Dear colleague,

The wave function of a free electron in a laser field can be written in closed form, and in a monochromatic field it is a ladder of sidebands one photon energy apart. I derive both statements below, and then work out what the ladder gives at your detector when electrons scatter from hydrogen atoms in a CO₂ laser beam.

1. Premises and conventions

I use Hartree atomic units: ħ, the electron mass, the elementary charge and 4πε₀ all equal 1. The electron's charge is then −1, lengths are in Bohr radii a₀, and energies are in hartree. The symbols r, p, Q, A, E and α, with any subscripts or primes, are vectors; p² means p·p, and |p| is the length of p. Sums without stated limits run over all integers.

The premises are these.

(a) The electron is nonrelativistic and obeys the Schrödinger equation. Its spin is left out.

(b) The laser field is classical and prescribed, so the electron does not act back on it.

(c) The field is taken in the dipole approximation: the vector potential A(t) is the same at every point, and the scalar potential is zero. The electric field is then E = −dA/dt, and the magnetic field ∇×A vanishes.

(d) No other force acts on the electron until I add the atom in section 7.

2. The Volkov state in the velocity gauge

Minimal coupling of a charge −1 to the vector potential gives

   i ∂ψ/∂t = Hψ,   H = ½ (−i∇ + A(t))².   (1)

This form is called the velocity gauge. Because A does not depend on r, H commutes with −i∇ at every time, so the canonical momentum is conserved. We can therefore look for a solution that remains a plane wave with a fixed momentum p,

   ψ = (2π)^(−3/2) exp(ip·r) g(t).

Acting on this function, −i∇ is replaced by p, and (1) becomes an ordinary differential equation,

   i dg/dt = ½ (p + A(t))² g.

Dividing by g and integrating from the initial value g(0) = 1 gives the Volkov state

   ψₚ(r,t) = (2π)^(−3/2) exp[ip·r − iSₚ(t)],
   Sₚ(t) = ½ ∫₀ᵗ (p + A(s))² ds.   (2)

No expansion in the field strength was made, and A(t) may have any continuous time dependence.

At each instant these states differ from ordinary plane waves by factors of modulus 1 that do not depend on r. They therefore inherit the completeness of the plane waves and their normalisation: the overlap of the states with momenta p and p′ is δ(p − p′). Any solution of (1) is a superposition ∫ c(p) ψₚ d³p, in which the constant coefficient c(p) is the momentum-space wave function at t = 0.

To see what p means, apply the velocity operator −i∇ + A to (2). Its eigenvalue is p + A(t), whose time derivative is −E, as Newton's law requires for a charge −1. The kinetic energy at time t thus has the sharp value

   K(t) = ½ (p + A(t))² = dSₚ/dt.   (3)

Now define the displacement α(t) = ∫₀ᵗ A(s) ds and expand the square in Sₚ. The state becomes

   ψₚ = (2π)^(−3/2) exp[ip·(r − α(t)) − ip²t/2] exp[−(i/2) ∫₀ᵗ A(s)² ds].   (4)

The last factor is common to all p, and so is the shift α(t). The probability density of any wave packet is therefore that of the field-free packet, displaced rigidly by α(t).

3. The same state in the length gauge

Define a new wave function by the unitary transformation

   ψᴸ = exp(iA(t)·r) ψ.   (5)

The product rule gives two relations. For the space derivative,

   −i∇ψᴸ = exp(iA·r) (−i∇ + A)ψ,

and applying this twice shows that exp(iA·r) Hψ = −½∇²ψᴸ. For the time derivative,

   i ∂ψᴸ/∂t = −(dA/dt)·r ψᴸ + exp(iA·r) i ∂ψ/∂t.

Inserting (1) and E = −dA/dt, we obtain the Schrödinger equation in the length gauge,

   i ∂ψᴸ/∂t = (−½∇² + E(t)·r) ψᴸ.   (6)

Its Volkov solutions follow by applying (5) to (2):

   ψₚᴸ(r,t) = (2π)^(−3/2) exp[i(p + A(t))·r − iSₚ(t)].   (7)

The plane wave now carries p + A(t) in place of p, while the phase Sₚ is unchanged. In this gauge the velocity operator is −i∇, and its eigenvalue is again p + A(t), so (2) and (7) describe the same motion.

4. The phase in a monochromatic field

I now add a fifth premise.

(e) The field is linearly polarised and has constant amplitude and angular frequency ω:

   A(t) = A₀ cos ωt,   E(t) = E₀ sin ωt,   E₀ = ωA₀.

The displacement is then α(t) = α₀ sin ωt, with the quiver amplitude α₀ = A₀/ω. Since A averages to zero over a cycle, p is the mean velocity, and I call T = p²/2 the drift energy. With cos²ωt = ½(1 + cos 2ωt), equation (3) reads

   K(t) = T + U + p·A₀ cos ωt + U cos 2ωt,   (8)

where

   U = A₀²/4 = E₀²/(4ω²)

is the ponderomotive energy, the cycle average of the kinetic energy in excess of T. Integrating (8) term by term from 0 to t gives

   Sₚ(t) = (T + U)t + u sin ωt + v sin 2ωt,   (9)

with two dimensionless amplitudes,

   u = p·A₀/ω = p·α₀,   v = U/(2ω).   (10)

The phase consists of a steady advance at the rate T + U and a periodic modulation. The amplitude u is linear in the field and depends on the component of p along the polarisation. The amplitude v is quadratic in the field and is the same for every p.

5. The sideband expansion

Put θ = ωt and Φ(θ) = u sin θ + v sin 2θ. The function exp(iΦ) is smooth and has period 2π, so it equals its Fourier series. I define the generalised Bessel functions Jₙ(u,v) as its Fourier coefficients, with this sign convention:

   exp[i(u sin θ + v sin 2θ)] = Σₙ Jₙ(u,v) exp(inθ).   (11)

Multiply by exp(−inθ) and average over θ from −π to π. Since Φ − nθ is odd in θ, the imaginary part of the integral vanishes and the real part is twice that over half the interval:

   Jₙ(u,v) = (1/π) ∫ cos(u sin θ + v sin 2θ − nθ) dθ,   θ from 0 to π.   (12)

The coefficients are therefore real.

To express them through ordinary Bessel functions, which I write with a single argument, use the Jacobi–Anger expansion on each of the two factors:

   exp(iu sin θ) = Σⱼ Jⱼ(u) exp(ijθ),
   exp(iv sin 2θ) = Σₖ Jₖ(v) exp(2ikθ).

Both series converge absolutely, so we may multiply them and collect the terms with j + 2k = n. Comparison with (11) gives

   Jₙ(u,v) = Σₖ Jₙ₋₂ₖ(u) Jₖ(v).   (13)

The Volkov state contains exp(−iΦ), the complex conjugate of (11). As the coefficients are real, conjugation replaces exp(inθ) by exp(−inθ) and changes nothing else. Inserting this and (9) into (2) gives the result:

   ψₚ(r,t) = (2π)^(−3/2) exp(ip·r) Σₙ Jₙ(u,v) exp(−iεₙt),
   εₙ = p²/2 + U + nω.   (14)

The state is a ladder of sidebands with a common momentum p. The ladder is shifted upward by U, its rungs are ω apart, and rung n has the amplitude Jₙ(p·A₀/ω, U/(2ω)). With the convention (11), positive n means higher energy.

The convergence of (14) can be bounded directly. The function exp(iΦ − inθ) is periodic and analytic in the whole complex θ plane. By Cauchy's theorem its average over a period is unchanged if we move the path to θ − iη for n ≥ 0, or to θ + iη for n < 0, with any η > 0. On the new path the modulus of exp(−inθ) is exp(−|n|η), and |Im Φ| is at most |u| sinh η + |v| sinh 2η. Hence

   |Jₙ(u,v)| ≤ exp(|u| sinh η + |v| sinh 2η − |n|η).   (15)

Since η is arbitrary, the amplitudes fall faster than any exponential at large |n|, and the series may be differentiated and integrated term by term.

6. Weights and width of the ladder

For v = 0, equation (13) reduces to Jₙ(u,0) = Jₙ(u). For u = 0, which is the case of p perpendicular to the polarisation, it gives J₂ₖ(0,v) = Jₖ(v), and the odd sidebands vanish.

Shifting θ by π in (11) reverses the sign of u and multiplies the nth coefficient by (−1)ⁿ. Reversing θ reverses the signs of u, v and n together. Combining the two operations gives

   J₋ₙ(u,v) = (−1)ⁿ Jₙ(u,−v).   (16)

The weights Jₙ² of the upper and lower sidebands are therefore equal when v = 0, and any difference between them is due to the modulation at 2ω.

For the moments of the weights, write G = exp(iΦ). Differentiating (11) gives

   −i dG/dθ = (dΦ/dθ) G = Σₙ n Jₙ(u,v) exp(inθ),
   dΦ/dθ = u cos θ + 2v cos 2θ.

Parseval's theorem equates the cycle average of a product of two such series, one of them conjugated, to the sum of the products of their coefficients. Apply it to G with itself, to G with −i dG/dθ, and to −i dG/dθ with itself. Since |G| = 1, the three averages are those of 1, of dΦ/dθ and of (dΦ/dθ)². Each squared cosine averages to ½ and the cross term to zero, so

   Σₙ Jₙ(u,v)² = 1,
   Σₙ n Jₙ(u,v)² = 0,
   Σₙ n² Jₙ(u,v)² = u²/2 + 2v².   (17)

The weights add up to 1, the ladder is centred on T + U, and its root-mean-square width in energy is

   δε = ω √(u²/2 + 2v²) = √[(p·A₀)²/2 + U²/2].   (18)

By (8), these are also the mean and the root-mean-square variation of K(t) over a cycle.

The link with K(t) holds rung by rung. The phase in (12) is stationary where n = u cos θ + 2v cos 2θ, and by (8) and (10) this is the condition εₙ = K(t). The right side of the condition has the derivative u + 8v cos θ with respect to cos θ, so it is monotonic in cos θ if |u| ≥ 8v. In that case the phase has a real stationary point for

   −|u| + 2v ≤ n ≤ |u| + 2v.   (19)

These are the sidebands whose energies the classical electron passes through during a cycle.

The weights Jₙ² belong to the wave function in the velocity gauge. In the length gauge, the extra factor exp(iA₀·r cos ωt) in (7) makes the Fourier coefficients depend on position. To predict a count rate we therefore need a transition amplitude, in which the gauge factor cancels.

7. Scattering between Volkov states

I replace premise (d) by the following one.

(f) The electron also feels a static, local, short-range potential V(r), which is treated to first order (the first Born approximation).

Expand the full wave function Ψ in Volkov states with time-dependent coefficients c(p′,t). Each Volkov state solves (1), so the terms containing H cancel, and projection on the state with momentum p′ leaves

   i ∂c(p′,t)/∂t = ⟨p′|V|Ψ⟩.

Here |p⟩ stands for ψₚ. To first order in V we replace Ψ on the right by the incident state |p⟩. The factor exp(iA·r) of (5) commutes with V and cancels against its conjugate, so the matrix element is the same in both gauges:

   ⟨p′|V|p⟩ = (2π)^(−3) W(Q) exp[i(S′ − S)],
   W(Q) = ∫ V(r) exp(iQ·r) d³r,   Q = p − p′.   (20)

S and S′ are the phases (9) for p and p′, and a prime likewise marks the final values of T and u. The terms Ut and v sin 2ωt are the same in both phases and drop out of the difference:

   S′ − S = (T′ − T)t − x sin ωt,   x = u − u′ = Q·α₀.

One more use of the Jacobi–Anger expansion gives

   exp[i(S′ − S)] = Σₘ Jₘ(x) exp(iΔₘt),   Δₘ = T′ − T − mω.   (21)

We can also form the same product from the two ladders (14). Rung n of the initial state and rung n − m of the final state together give the time dependence exp(iΔₘt), and comparison with (21) yields the addition theorem

   Σₙ Jₙ(u,v) Jₙ₋ₘ(u′,v) = Jₘ(u − u′).   (22)

All pairs of rungs with the same difference m thus add coherently, and their sum is an ordinary Bessel function that does not contain v.

Let V act from t = −τ/2 to τ/2. For p′ ≠ p, integration of (20) with (21) gives

   c(p′) = −i (2π)^(−3) W(Q) Σₘ Jₘ(x) · 2 sin(Δₘτ/2)/Δₘ.

The square of the last factor is a peak at Δₘ = 0 with a width proportional to 1/τ and the area 2πτ. Divided by τ, it tends to 2πδ(Δₘ) as τ → ∞. Products of factors with different m have integrals over T′ that stay bounded, so they drop out after division by τ. The transition rate into d³p′ is therefore

   dΓ = (2π)^(−5) |W(Q)|² Σₘ Jₘ(x)² δ(T′ − T − mω) d³p′.   (23)

The scattered electrons form lines at the drift energies T′ = T + mω, for those m that make T′ positive. Positive m means net absorption of m photons, and negative m net emission. The shift U does not appear, because the electron has it both before and after the collision.

To obtain a cross section, write d³p′ = |p′| dT′ dΩ and integrate over T′ across one line. Then divide by the magnitude of the cycle-averaged incident current. The current density of (2) is (p + A)/(2π)³, so this magnitude is |p|/(2π)³. The result is

   dσₘ/dΩ = (|p′|/|p|) Jₘ(Q·α₀)² |f(Q)|²,
   |p′| = √(p² + 2mω),   f(Q) = −W(Q)/(2π).   (24)

For A₀ = 0 the line m = 0 alone survives and has the cross section |f|², which identifies f as the field-free Born amplitude. With the field on, Q must be evaluated separately for each line.

Consider finally the limit ω → 0 at fixed α₀, p and detector direction. Then |p′| tends to |p|, and Q tends to its elastic value for every m. The bound (15) lets us take the limit term by term in the sum over m, since |x| grows no faster than √|m|. The first rule in (17), with v = 0, then gives

   Σₘ dσₘ/dΩ → |f(Q)|².   (25)

In this limit the laser redistributes the scattered electrons among the lines and leaves their total unchanged.

8. The hydrogen target

My last premise specifies the model atom.

(g) The proton is fixed at the origin, and the bound electron is frozen in the 1s state, with density exp(−2ρ)/π at distance ρ = |r|. Neither the laser nor the projectile distorts the atom, and exchange is left out.

By Gauss's law, the part of the cloud inside ρ acts as a point charge at the origin, and each shell outside contributes its charge divided by its radius. The projectile's potential energy is

   V = −1/ρ + (1/ρ) ∫ 4s² exp(−2s) ds + ∫ 4s exp(−2s) ds,

with the first integral taken from 0 to ρ and the second from ρ to ∞. They equal 1 − (1 + 2ρ + 2ρ²) exp(−2ρ) and (1 + 2ρ) exp(−2ρ), so

   V = −(1 + 1/ρ) exp(−2ρ).   (26)

With q = |Q|, the angular integration in W gives 4π sin(qρ)/(qρ). Hence

   f = (2/q) ∫ (1 + ρ) exp(−2ρ) sin(qρ) dρ,   ρ from 0 to ∞.

The term with 1 integrates to q/(q² + 4) and the term with ρ to 4q/(q² + 4)². Their sum gives

   f = 2(q² + 8)/(q² + 4)².   (27)

9. Numbers for your experiment

Take electrons with a drift energy of 100 eV, incident along the polarisation, and a detector at the scattering angle χ = 30°. For the CO₂ laser I assume a wavelength of 10600 nm and a cycle-averaged intensity of 10⁹ W/cm². Both are parameters of the model, and the numbers below are those of the model defined by premises (a) to (c) and (e) to (g).

The photon energy is 0.1170 eV. In SI units the intensity is ½ε₀cE₀², with c the speed of light, which gives a field amplitude of 8.68 × 10⁷ V/m. In atomic units we then have

   ω = 0.004298,   |A₀| = 0.03927,   |α₀| = 9.136,   |p| = 2.711.

The ponderomotive energy is 10.5 meV, and the arguments (10) for the incident state are

   u = 24.77,   v = 0.0448.

Since u exceeds 8v, the interval (19) applies, and it runs from -24.68 to 24.86. The width (18) is 17.5 photon energies, or 2.05 eV. Near the ends of the interval, the series (13) gives the weight 0.0213 for n = 25 and the smaller weight 0.0191 for n = −25. With v set to zero, both would be 0.0202.

For the scattered electrons, this geometry gives

   x = |α₀| (|p| − |p′| cos χ),   q² = p² + p′² − 2|p||p′| cos χ.

On the line m = 0 we have q = 1.40 in atomic units, and (27) gives a field-free cross section of 0.3131 a₀²/sr. With the field on, (24) gives these lines:

   m     T′ (eV)     x     Jₘ(x)²     dσₘ/dΩ (a₀²/sr)
   −5    99.415    3.381    0.0049    0.0015
   −4    99.532    3.369    0.0340    0.0107
   −3    99.649    3.356    0.1348    0.0422
   −2    99.766    3.343    0.2254    0.0706
   −1    99.883    3.331    0.0432    0.0135
    0   100.000    3.318    0.1213    0.0380
   +1   100.117    3.306    0.0476    0.0149
   +2   100.234    3.293    0.2290    0.0717
   +3   100.351    3.281    0.1266    0.0396
   +4   100.468    3.268    0.0288    0.0090
   +5   100.585    3.256    0.0036    0.0011

The strongest lines are m = ±2, and the line m = 0 keeps 12.1 percent of its field-free strength. Summing from m = −15 to 15 gives 0.3131 a₀²/sr, which agrees with the field-free value, the limit (25), to better than one part in a thousand.

The root-mean-square value of m over these lines is 2.35, against 17.5 for n in the incident state. The spectrum you record is narrower than the ladder because, by (22), it is governed by the difference u − u′.

That difference changes with the detector angle. For m = 0 it is x = u(1 − cos χ), and the first zero of J₀ lies at x = 2.405. If you move the detector to χ = 25.5°, the model therefore predicts that the line at 100 eV vanishes, and that every electron scattered into that direction has gained or lost at least one photon energy.

How are the scattered electrons shared among the lines as you move the detector? The plot shows the cross sections (24) for m = 0 to +3 against χ, together with the field-free cross section, for 100 eV electrons incident along the polarisation at an intensity of 10⁹ W/cm². Near the forward direction x is small and the line m = 0 carries almost the whole field-free value; it then falls to its zero at 25.5°, while the lines m = +1, +2 and +3 reach their maxima at successively larger angles.

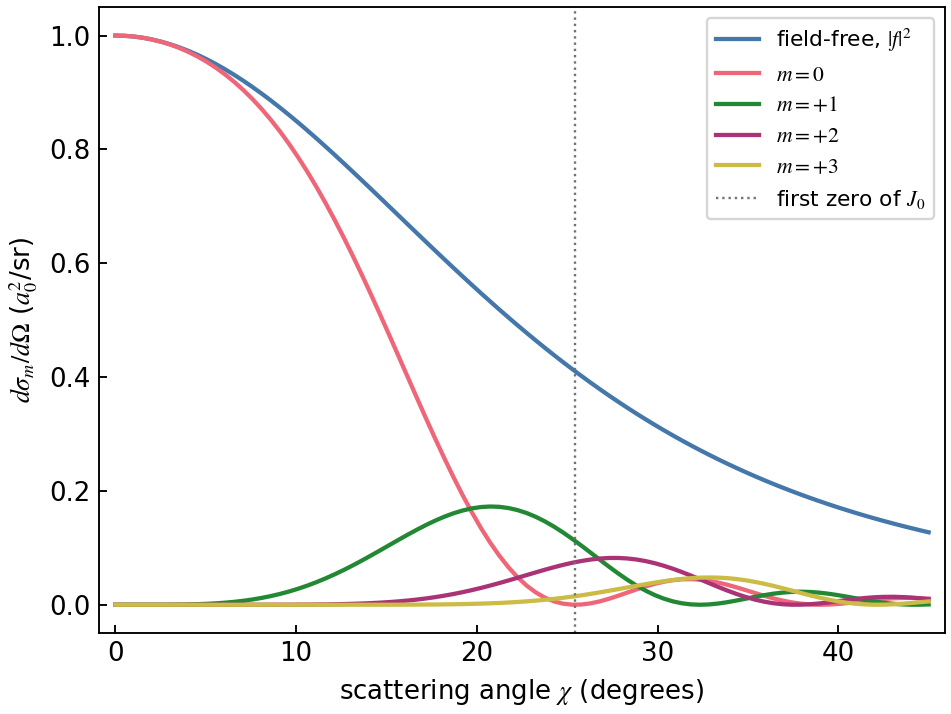

With best wishes